Question: Stacking-fault energy of a zincblende GaN film from polytype energies

I'm modelling a zincblende (3C) GaN film whose bilayers are stacked along [111]. I want the energy of one isolated intrinsic stacking fault parallel to the bilayers. These are assumed parameters of my model, not measured values:

• 2H lies 18 meV below 3C, per bilayer cell (one Ga and one N).
• 4H lies 7 meV below 3C, per bilayer cell.
• The cubic lattice constant is a = 4.5 Å, and all stackings share the same in-plane cell.

Bilayers interact through pair couplings up to third neighbours. What is the fault energy per interface cell and per area? The fault contains two hexagonal bilayers, so can I just use twice the 2H–3C difference?

Answer:

Your shortcut holds only if the second-neighbour coupling vanishes. Here is the derivation.

**1. Spins and energy**

Give each step between adjacent bilayers a spin: σ = +1 for A→B, B→C or C→A, and σ = −1 for the reverse. Per interface cell,

E = Σᵢ (E₀ − J₁σᵢσᵢ₊₁ − J₂σᵢσᵢ₊₂ − J₃σᵢσᵢ₊₃).

**2. Polytypes**

The repeating spin patterns give these energies per bilayer cell:

3C (+): E₃C = E₀ − J₁ − J₂ − J₃
2H (+−): E₂H = E₀ + J₁ − J₂ + J₃
4H (++−−): E₄H = E₀ + J₂

Subtracting E₃C,

Δ₂ = E₂H − E₃C = 2J₁ + 2J₃
Δ₄ = E₄H − E₃C = J₁ + 2J₂ + J₃

**3. The fault**

Taking one A bilayer out of …ABCABCABC… leaves …ABCBCABC…. Its steps are + + − + + + +, so the fault is a single reversed spin. The reference is perfect 3C with the same number of bilayers.

The reversed spin belongs to two pairs at each of the three distances. Each such pair changes from −J to +J, which costs 2J. Hence

ε = 4(J₁ + J₂ + J₃).

Since Δ₂ + 2Δ₄ = (2J₁ + 2J₃) + (2J₁ + 4J₂ + 2J₃), this is

**ε = (E₂H − E₃C) + 2(E₄H − E₃C).**

J₁ and J₃ need not be known separately.

**4. Energy per interface cell**

ε = (−18 meV) + 2(−7 meV) = −32 meV

**5. Energy per area**

The (111) cell is a rhombus with sides a/√2 and an angle of 120°, so its area is

A = (a²/2) sin 120° = √3 a²/4 = √3 (4.5 Å)²/4 = 8.77 Å².

The fault energy per area is therefore

γ = ε/A = (−32 meV)/(8.77 Å²) = −3.65 meV/Å² = **−0.0585 J/m²**.

The negative sign means that, in this model, inserting the fault lowers the energy of the 3C stacking.

**6. Your shortcut**

Counting two hexagonal bilayers gives 2Δ₂ = −36 meV. It differs from the model's result by

2Δ₂ − ε = Δ₂ − 2Δ₄ = −4J₂.

Your data give

J₂ = (2Δ₄ − Δ₂)/4 = 1 meV,

so the shortcut is off by −4 meV per interface cell. The 4H energy supplies the second-neighbour information that the 2H energy lacks.

The model's fault energy ε is compared with the shortcut 2Δ₂ as the depth of 4H below 3C varies, with 2H held 18 meV below 3C. The two agree only where 4H lies 9 meV below 3C, which is where J₂ = 0. At your value of 7 meV, the shortcut makes the fault energy too negative.

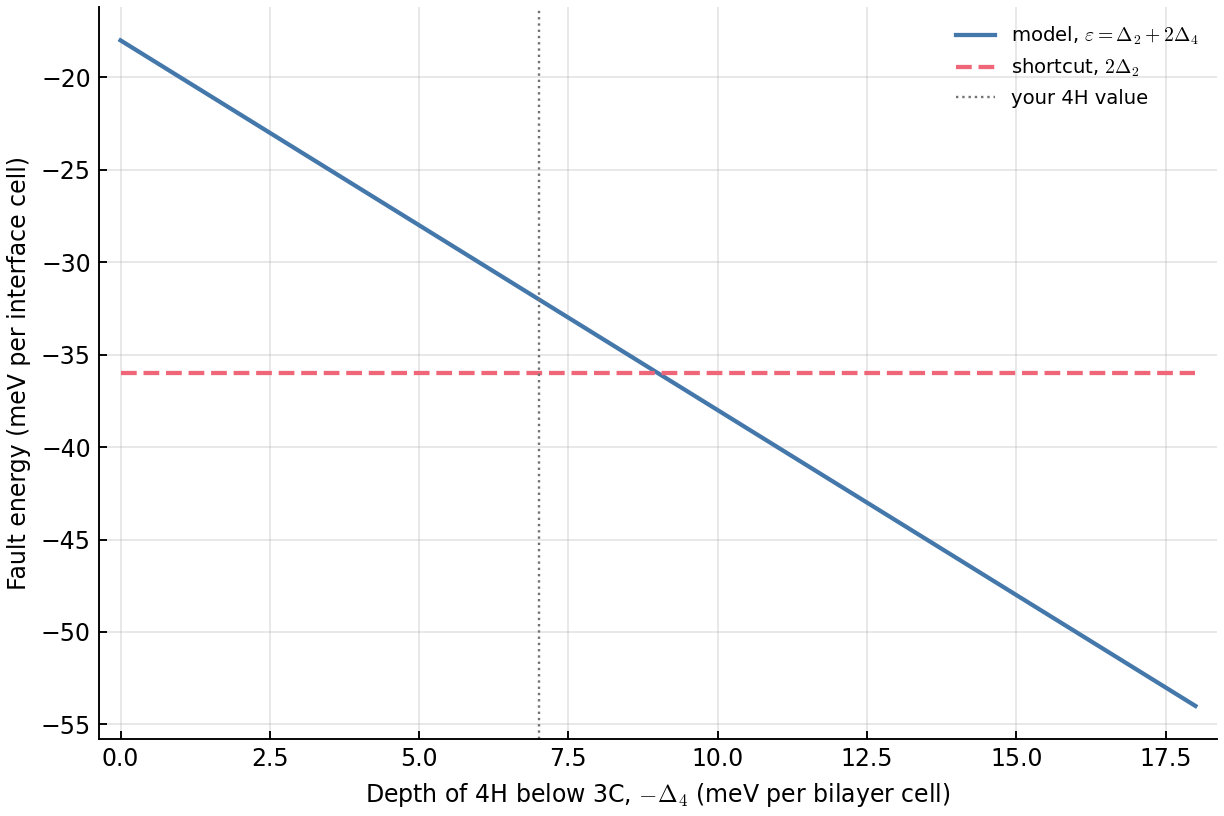

